## Appendix: Diffusion and the triangular transfer function

**Premises.** A cylindrical differential mobility analyzer has electrode radii $r_1<r_2$, length $L$ and voltage magnitude $V$, with the inner electrode attracting the particles. The flow is steady, axial and laminar. Aerosol enters at $z=0$ in the outermost layer, with flow $Q_a$ and uniform concentration; sheath gas, with flow $Q_{sh}$, fills the rest. At $z=L$ the innermost layer, again with flow $Q_a$, is taken as the sample. Particles stick to walls, and their space charge and inertia are left out. Write $b=Q_a/Q_{sh}<1$ and $\Lambda=\ln(r_2/r_1)$, and let $Z>0$ be the magnitude of the mobility.

### Where the assumption enters

Let $F(r)=\int_r^{r_2}2\pi r'u(r')\,dr'$ be the flow between radius $r$ and the outer wall. Without diffusion, $\dot r=-ZV/(r\Lambda)$ and $\dot z=u$, so

$$\frac{dF}{dz}=\frac{2\pi ZV}{\Lambda},\qquad F_{out}=F_{in}+G,\qquad G=\frac{2\pi LZV}{\Lambda}.$$

The velocity profile has cancelled. A particle is sampled if $Q_{sh}<F_{in}+G<Q_{sh}+Q_a$, where $F_{in}$ is uniform on $(0,Q_a)$. With $Z^*=Q_{sh}\Lambda/(2\pi LV)$ and $\zeta=Z/Z^*=G/Q_{sh}$, the sampled fraction is

$$\Omega_0(\zeta)=\max\left(0,\;1-\frac{|\zeta-1|}{b}\right).$$

The absence of diffusion enters in $F_{out}=F_{in}+G$: each entry point has one exit point. Brownian motion turns that point into a distribution.

### The first correction

The quantity $\Gamma=F-Gz/L$ is constant along a path without diffusion. Brownian steps $\delta r$ and $\delta z$ change it by $-2\pi ru\,\delta r-(G/L)\,\delta z$. Each step has variance $2D\,dt$, and the Einstein relation gives $D=Zk_BT/q$ for a particle of charge magnitude $q$. Since $dt=r\Lambda\,|dr|/(ZV)$, the mobility cancels from $2D\,dt=2\varepsilon\Lambda r\,|dr|$, with $\varepsilon=k_BT/(qV)$.

For fully developed annular flow, set $\rho=r/r_2$, $\kappa=r_1/r_2$ and

$$g(\rho)=1-\rho^2+(1-\kappa^2)\frac{\ln\rho}{\ln(1/\kappa)},\qquad N=\int_\kappa^1\rho g\,d\rho=\frac14\left[1-\kappa^4-\frac{(1-\kappa^2)^2}{\ln(1/\kappa)}\right].$$

Then $2\pi ru=(Q_{sh}+Q_a)\rho g/(Nr_2)$. To leading order in $\varepsilon$, the exit value $F_{out}$ is Gaussian with standard deviation $Q_{sh}s$, where

$$s^2(\rho_i,\rho_f,\zeta)=2\varepsilon\Lambda\int_{\rho_f}^{\rho_i}\left[\frac{(1+b)^2\rho^3g^2}{N^2}+\zeta^2\frac{r_2^2}{L^2}\,\rho\right]d\rho .$$

The mean shift is of order $\varepsilon$, while $s$ is of order $\sqrt\varepsilon$. Loss back to the outer wall is confined to a layer of thickness of order $D/|\dot r|\propto\varepsilon$, so it does not contribute at order $\sqrt\varepsilon$.

On a straight side of the triangle, the sampling limit falls inside the entering layer. Gains and losses across it cancel at order $\sqrt\varepsilon$. At a corner, the limit coincides with an edge of the layer, and one side is missing. In units of $Q_{sh}$, the uncancelled flow is

$$\int_0^\infty\frac12\,\mathrm{erfc}\left(\frac{y}{\sqrt2\,s}\right)dy=\frac{s}{\sqrt{2\pi}} .$$

Let $\rho_a$ and $\rho_s$ be the scaled radii where $F=Q_a$ and $F=Q_{sh}$. For $s\ll b$, the corner values become

$$\Omega(1)=1-\frac{s(1,\rho_s,1)+s(\rho_a,\kappa,1)}{\sqrt{2\pi}\,b},$$

$$\Omega(1-b)=\frac{s(\rho_a,\rho_s,1-b)}{\sqrt{2\pi}\,b},\qquad \Omega(1+b)=\frac{s(1,\kappa,1+b)}{\sqrt{2\pi}\,b}.$$

The peak loses two contributions because both edges of the layer meet a sampling limit there.

### Size for silicon nanoparticles

Model the diluted exhaust of a silane reactor as nitrogen (molecular mass 28 amu) at 300 K and 100 kPa. It carries singly charged, spherical silicon particles of diameter $d=$ 10 nm. An assumed molecular diameter of 0.37 nm gives a mean free path of 68.1 nm, more than ten times the particle radius. For assumed specular reflection and drift slow compared with thermal motion, Epstein's free-molecular drag gives

$$Z=\frac{3q}{2d^2p}\sqrt{\frac{k_BT}{2\pi m}},$$

where $p$ is the gas pressure and $m$ the molecular mass. Hence $Z=$ 0.0286 cm²/(V s).

The model analyzer has $r_1=$ 1 cm, $r_2=$ 2 cm, $L=$ 5 cm, $Q_{sh}=$ 150 cm³/s and $Q_a=$ 15 cm³/s. Setting $Z^*=Z$ requires $V=$ 116 V. At this fixed voltage:

| Corner | Without diffusion | With first correction |
|---|---|---|
| $\zeta=1-b$ | 0 | 0.101 |
| $\zeta=1$ | 1 | 0.792 |
| $\zeta=1+b$ | 0 | 0.107 |

The spreads $s$ are all below $b/3$, with $b=$ 0.10. The peak transmission falls by 20.8 percent, so a particle count at $Z^*$ converted with unit peak transmission is too low by that fraction.

The sampled fraction $\Omega$ is plotted against $\zeta=Z/Z^*$ for the model analyzer at $V=$ 116 V and $b=$ 0.10; the points are values of the triangle $\Omega_0$, and the curve includes the Gaussian spreads, each held at its corner value. Diffusion lowers and rounds the peak and carries the feet beyond $\zeta=1\pm b$, while the middle of each side stays close to the triangle.

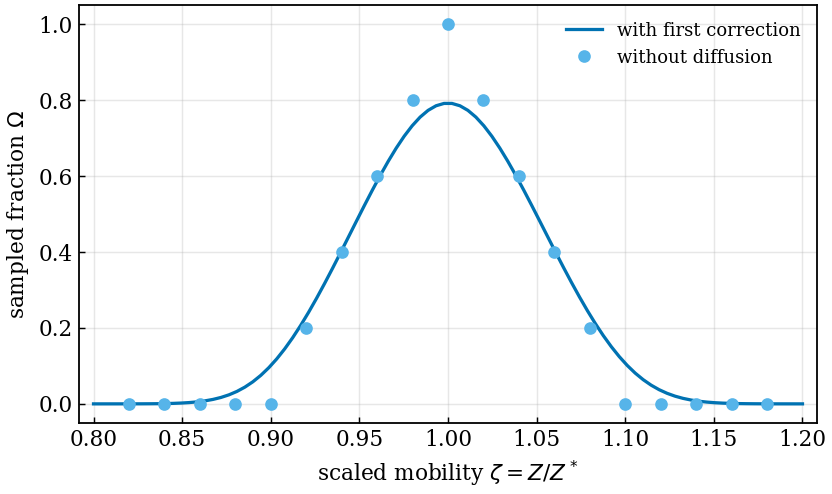

At fixed flows, geometry, temperature and pressure, $V\propto1/Z\propto d^2$ and $s\propto V^{-1/2}$. The first correction therefore scales as $1/d$ within the free-molecular model: halving the diameter doubles it, as long as $s\ll b$ still holds.